# Electron leakage over a heterobarrier by drift and diffusion

## The cladding layer and the result

In an ultraviolet LED, let an AlGaN active region adjoin a p-type AlGaN cladding layer of wider gap $E_{g,\mathrm{clad}}$. The $x$ axis points from the active region into the cladding. The cladding begins at $x=0$ and ends at $x=w$, where a contact removes every electron that arrives. Electrons that enter the cladding and do not return to the active region either recombine in the cladding or reach the contact. In both cases they are lost to the active region.

Holes flow from the contact towards the active region, along $-x$. Let $J>0$ be the magnitude of their current density. With hole density $p$ and hole mobility $\mu_p$, the conductivity is $\sigma_p=q\mu_p p$, where $q>0$ is the elementary charge. If the holes carry $J$ by drift, the electric field points along $-x$ and has the magnitude

$$F=\frac{J}{\sigma_p}. \tag{1}$$

The force on an electron is then $qF$ along $+x$, so the field drives electrons away from the active region. The distance over which this force does the work $k_BT$ is

$$z=\frac{k_BT}{qF}=\frac{k_BT\,\sigma_p}{qJ}. \tag{2}$$

The electron density at the entrance of the cladding follows from the quasi-Fermi levels $F_n$ and $F_p$ there. For nondegenerate carriers,

$$n=N_c\,e^{(F_n-E_c)/k_BT},\qquad p=N_v\,e^{(E_v-F_p)/k_BT},$$

where $N_c$ and $N_v$ are the effective densities of states and $E_c$ and $E_v$ the band edges of the cladding. Multiplying the two expressions and writing $\Delta F=F_n-F_p$ and $E_{g,\mathrm{clad}}=E_c-E_v$ gives the entrance density

$$n_p=\frac{N_cN_v}{p}\,\exp\!\left(\frac{\Delta F-E_{g,\mathrm{clad}}}{k_BT}\right). \tag{3}$$

Let $D_n$ be the electron diffusion coefficient, $\tau$ the electron lifetime and $L_n=\sqrt{D_n\tau}$ the diffusion length. The leakage current density, counted positive along $-x$ like $J$, is

$$J_{\mathrm{leak}}=qD_nn_p\left[k\coth(kw)+\frac{1}{2z}\right],\qquad k=\sqrt{\frac{1}{L_n^2}+\frac{1}{4z^2}}. \tag{4}$$

Two derivations follow. The first solves for the electron density in the layer. The second follows single electrons and asks how probably each one returns to the active region.

## First derivation: the density profile

Let $\Gamma(x)$ be the number of electrons that cross unit area per unit time along $+x$. Diffusion and drift contribute

$$\Gamma=-D_n\frac{dn}{dx}+\mu_nF\,n .$$

The Einstein relation $\mu_n=qD_n/k_BT$ turns the drift velocity $\mu_nF$ into $D_n/z$, so that

$$\Gamma=D_n\left(-\frac{dn}{dx}+\frac{n}{z}\right). \tag{5}$$

In the steady state the flux decreases by the recombination rate, $d\Gamma/dx=-n/\tau$. Inserting equation (5) and dividing by $-D_n$ gives

$$\frac{d^2n}{dx^2}-\frac1z\frac{dn}{dx}-\frac{n}{L_n^2}=0. \tag{6}$$

The boundary values are $n(0)=n_p$ and $n(w)=0$.

The first-derivative term is removed by the substitution $n(x)=e^{x/2z}f(x)$. The derivatives are

$$\frac{dn}{dx}=e^{x/2z}\left(f'+\frac{f}{2z}\right),\qquad
\frac{d^2n}{dx^2}=e^{x/2z}\left(f''+\frac{f'}{z}+\frac{f}{4z^2}\right).$$

In equation (6) the terms in $f'$ cancel, and the terms in $f$ combine to

$$f''=\left(\frac{1}{L_n^2}+\frac{1}{4z^2}\right)f=k^2f .$$

The solution that vanishes at $x=w$ is proportional to $\sinh[k(w-x)]$. The value at $x=0$ fixes the factor:

$$n(x)=n_p\,e^{x/2z}\,\frac{\sinh[k(w-x)]}{\sinh(kw)}. \tag{7}$$

Its logarithmic derivative is

$$\frac1n\frac{dn}{dx}=\frac{1}{2z}-k\coth[k(w-x)]. \tag{8}$$

Since $k>1/2z$ and $\coth$ exceeds 1 for positive arguments, this derivative is negative throughout the layer. The density therefore falls from the entrance to the contact and nowhere exceeds $n_p$.

At the entrance, diffusion and drift contribute

$$-D_n\frac{dn}{dx}\bigg|_0=D_nn_p\left[k\coth(kw)-\frac1{2z}\right],\qquad
\frac{D_n\,n(0)}{z}=\frac{D_nn_p}{z}.$$

Their sum is

$$\Gamma(0)=D_nn_p\left[k\coth(kw)+\frac1{2z}\right].$$

Electrons moving along $+x$ carry a conventional current along $-x$. Multiplication by $q$ therefore gives equation (4) with its positive sign.

The same profile shows where the leaked electrons end. At the contact $n=0$, so the flux there is purely diffusive:

$$\Gamma(w)=D_nn_p\,\frac{k\,e^{w/2z}}{\sinh(kw)}. \tag{9}$$

The difference $\Gamma(0)-\Gamma(w)$ equals $\int_0^w n\,dx/\tau$, the recombination in the layer. The fraction of leaked electrons that reaches the contact is therefore

$$s=\frac{\Gamma(w)}{\Gamma(0)}=\frac{k\,e^{w/2z}}{\sinh(kw)\,[k\coth(kw)+1/2z]}. \tag{10}$$

## Second derivation: the probability of return

Now divide the cladding into sites a distance $a$ apart, at $x=ja$ with $j=0,1,\dots,N$ and $Na=w$. Site 0 belongs to the reservoir of electrons at the entrance, and site $N$ is the contact. An electron on an inner site hops forward at the rate $r_+$, hops back at the rate $r_-$, or recombines at the rate $1/\tau$.

### Hopping rates

One forward hop lowers the potential energy by $qFa$. Detailed balance at temperature $T$ requires

$$\frac{r_+}{r_-}=e^{qFa/k_BT}=e^{a/z}.$$

Choose the symmetric form

$$r_\pm=\frac{D_n}{a^2}\,e^{\pm a/2z}. \tag{11}$$

Without a field, the mean square displacement grows at the rate $a^2(r_++r_-)=2D_n$, which identifies $D_n$ as the diffusion coefficient. With a field, the mean velocity of a surviving electron is

$$a(r_+-r_-)=\frac{2D_n}{a}\sinh\frac{a}{2z}\;\longrightarrow\;\frac{D_n}{z}\qquad(a\to0).$$

Since $1/z=qF/k_BT$, the mobility in this limit is $qD_n/k_BT$. The Einstein relation thus follows here from detailed balance.

### Return from the first site

Let $h_j$ be the probability that an electron on site $j$ reaches site 0 before it recombines or reaches the contact. Then $h_0=1$ and $h_N=0$. The next event on an inner site is a forward hop, a backward hop or recombination, with probabilities proportional to the three rates. Recombination ends the path without return. Hence

$$\left(r_++r_-+\frac1\tau\right)h_j=r_+h_{j+1}+r_-h_{j-1}. \tag{12}$$

Set $h_j=e^{-ja/2z}g_j$. The exponentials in equation (11) cancel those produced by the shifts of $j$, and multiplication by $a^2/D_n$ leaves

$$g_{j+1}+g_{j-1}=2\cosh(\kappa a)\,g_j,\qquad
\cosh(\kappa a)=\cosh\frac{a}{2z}+\frac{a^2}{2L_n^2}, \tag{13}$$

with $\kappa>0$. The solutions are combinations of $e^{\kappa ja}$ and $e^{-\kappa ja}$. The combination with $g_0=1$ and $g_N=0$ is

$$g_j=\frac{\sinh[\kappa(w-ja)]}{\sinh(\kappa w)}.$$

The probability of return after the first forward hop is therefore

$$h_1=e^{-a/2z}\,\frac{\sinh[\kappa(w-a)]}{\sinh(\kappa w)}. \tag{14}$$

### Net flux

Site 0 holds $an_p$ electrons per unit area, so electrons enter the layer at the rate $r_+an_p$ per unit area. In the steady state the fraction $h_1$ of this flow comes back. The net flux is

$$\Gamma=r_+an_p(1-h_1)
=\frac{D_nn_p}{a}\left[e^{a/2z}-\frac{\sinh[\kappa(w-a)]}{\sinh(\kappa w)}\right].$$

The addition theorem for the hyperbolic sine gives

$$\Gamma=D_nn_p\left[\frac{e^{a/2z}-\cosh(\kappa a)}{a}+\coth(\kappa w)\,\frac{\sinh(\kappa a)}{a}\right]. \tag{15}$$

To find the limit of $\kappa$, subtract 1 from both sides of the second relation in equation (13) and use $\cosh y-1=2\sinh^2(y/2)$:

$$\frac{4}{a^2}\sinh^2\frac{\kappa a}{2}=\frac{4}{a^2}\sinh^2\frac{a}{4z}+\frac1{L_n^2}.$$

As $a\to0$ with $w$, $z$, $D_n$ and $\tau$ fixed, the left side tends to $\kappa^2$ and the right side to $1/4z^2+1/L_n^2$. Thus $\kappa\to k$. In equation (15), the first fraction tends to $1/2z$, because $\cosh(\kappa a)-1$ is of second order in $a$, and $\sinh(\kappa a)/a$ tends to $k$. The result is

$$\Gamma=D_nn_p\left[\frac1{2z}+k\coth(kw)\right],$$

and multiplication by $q$ again gives equation (4).

## What each route assumes

**Both routes** use the following premises.

- The cladding is uniform in composition, hole density, mobility and lifetime, and it is in a steady state.
- The field is uniform and given by equation (1). The sum of electron and hole currents is independent of $x$. The hole current therefore changes across the layer by no more than $J_{\mathrm{leak}}$, so $J_{\mathrm{leak}}\ll J$ is sufficient for a nearly uniform hole current.
- The injected electrons leave the hole density unchanged, which requires $n_p\ll p$.
- Thermal generation is omitted. Without bias, equation (3) has $\Delta F=0$, so the equilibrium electron density is $n_pe^{-\Delta F/k_BT}$. The premise requires $\Delta F\gg k_BT$.
- The reservoir holds the density at the entrance at $n_p$, and the contact returns no electrons.
- Equation (3) requires nondegenerate carriers, $n_p\ll N_c$ and $p\ll N_v$.

**The density route** adds a local flux law, equation (5), with the Einstein relation as an input. It also takes the recombination rate per volume as $n/\tau$. It needs no statement about the path of a single electron.

**The return route** adds independent electrons whose next event depends on their present site alone. Recombination has a constant rate per electron, and hops join neighbouring sites. The rates obey detailed balance, and the hop length tends to zero at fixed $D_n$. This route needs neither the flux law nor the density profile, and it obtains the Einstein relation as a result.

## The diffusion and drift limits

For a vanishing field, $z\to\infty$ and $k\to1/L_n$. Equation (4) becomes

$$J_{\mathrm{leak}}\to\frac{qD_nn_p}{L_n}\coth\frac{w}{L_n}. \tag{16}$$

For $w\gg L_n$ this is $qD_nn_p/L_n$. For $w\ll L_n$ it is $qD_nn_p/w$, so the contact then sets the gradient.

For a strong field, $z\ll L_n$ and $z\ll w$. Then $k\to1/2z$ and $\coth(kw)\to1$, and the two terms in the bracket add up to $1/z$:

$$J_{\mathrm{leak}}\to\frac{qD_nn_p}{z}=q\mu_nn_p\frac{J}{\sigma_p}. \tag{17}$$

With $\sigma_p=q\mu_pp$, the leakage in this limit is the fraction $\mu_nn_p/(\mu_pp)$ of the hole current.

## Why a low hole density raises the leakage

Hold $J$, $\Delta F$, $T$ and the material parameters fixed, and lower $p$. Equation (3) raises $n_p$ as $1/p$. At the same time the field grows as $1/p$, so $z$ shrinks in proportion to $p$ and $k$ increases. The function $y\coth y$ has the derivative

$$\frac{d}{dy}(y\coth y)=\frac{\sinh 2y-2y}{2\sinh^2y}>0\qquad(y>0),$$

so both terms in the bracket of equation (4) increase. The leakage therefore grows faster than $1/p$. It varies as $1/p$ in the diffusion limit and as $1/p^2$ in the drift limit.

A model AlGaN cladding shows the passage between the limits. The temperature is 300 K and the hole current density is 100 A cm$^{-2}$. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $E_{g,\mathrm{clad}}$ | 5.0 eV |
| $\Delta F$ | 4.55 eV |
| $N_c$ | 4 × 10¹⁸ cm$^{-3}$ |
| $N_v$ | 2 × 10¹⁹ cm$^{-3}$ |
| $\mu_n$ | 50 cm$^2$ V$^{-1}$ s$^{-1}$ |
| $\mu_p$ | 2 cm$^2$ V$^{-1}$ s$^{-1}$ |
| $\tau$ | 1 ns |
| $w$ | 200 nm |

The Einstein relation gives $D_n=$ 1.29 cm$^2$ s$^{-1}$, and hence $L_n=$ 360 nm. This length exceeds $w$, so the diffusion limit needs the factor $\coth(w/L_n)$ of equation (16). For three assumed hole densities, the formulas give:

| Quantity | Low $p$ | Middle $p$ | High $p$ |
|---|---|---|---|
| $p$ (cm$^{-3}$) | 3 × 10¹⁶ | 10¹⁷ | 10¹⁸ |
| $F$ (kV cm$^{-1}$) | 10.4 | 3.12 | 0.312 |
| $z$ (nm) | 24.9 | 82.8 | 828 |
| $n_p$ (cm$^{-3}$) | 7.35 × 10¹³ | 2.21 × 10¹³ | 2.21 × 10¹² |
| $J_{\mathrm{leak}}$, equation (4) (A cm$^{-2}$) | 6.16 | 0.625 | 0.0280 |
| Diffusion limit, equation (16) (A cm$^{-2}$) | 0.838 | 0.251 | 0.0251 |
| Drift limit, equation (17) (A cm$^{-2}$) | 6.13 | 0.551 | 0.00551 |
| Fraction $s$ reaching the contact | 0.967 | 0.925 | 0.872 |

At the low hole density, equation (4) gives 1.005 times the drift limit. At the high hole density it gives 1.11 times the diffusion limit. Between these two columns the hole density falls by a factor of 33.3 and the leakage rises by a factor of 220. The rise lies between the first and the second power of the density ratio.

The passage from the diffusion limit to the drift limit is plotted here against the hole density, with $J=$ 100 A cm$^{-2}$, $T=$ 300 K and the assumed parameters of the model cladding held fixed. The two limits cross at $p=$ 2.19 × 10¹⁷ cm$^{-3}$. The leakage of equation (4) lies above both, and it approaches the steeper drift line towards low $p$ and the diffusion line towards high $p$.

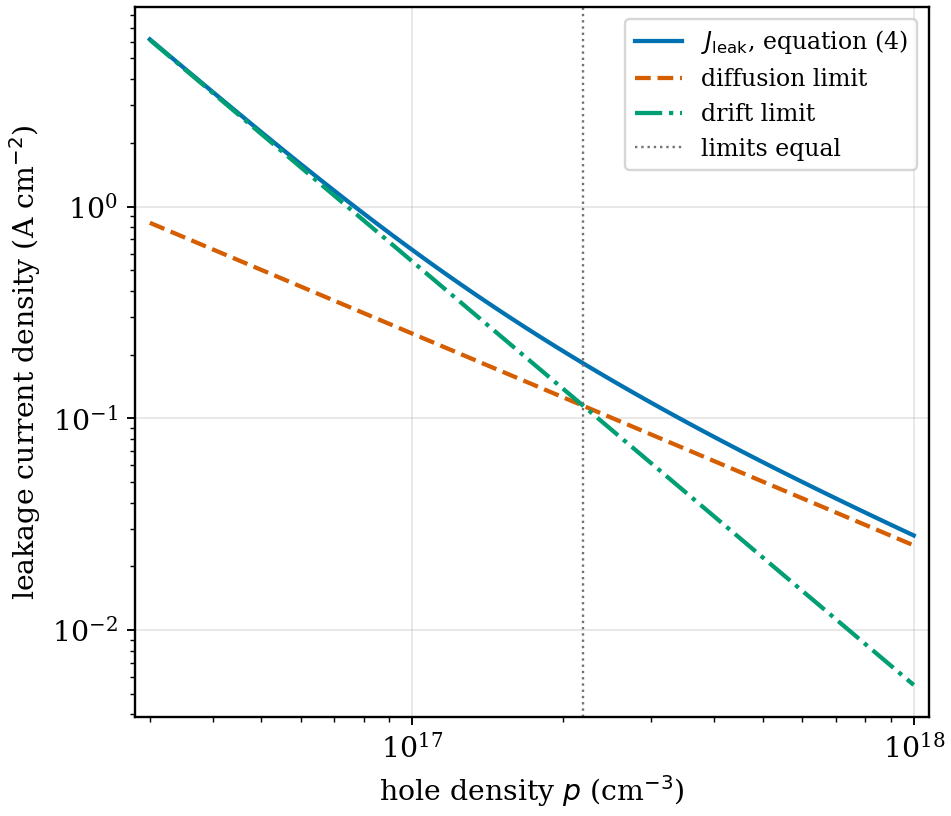

The low-density column puts the greatest strain on the premises about injection. There $n_p/p$ is 0.00245 and $J_{\mathrm{leak}}/J$ is 0.0616. The second ratio bounds the relative change of the hole current, and thus of the field, across this model layer.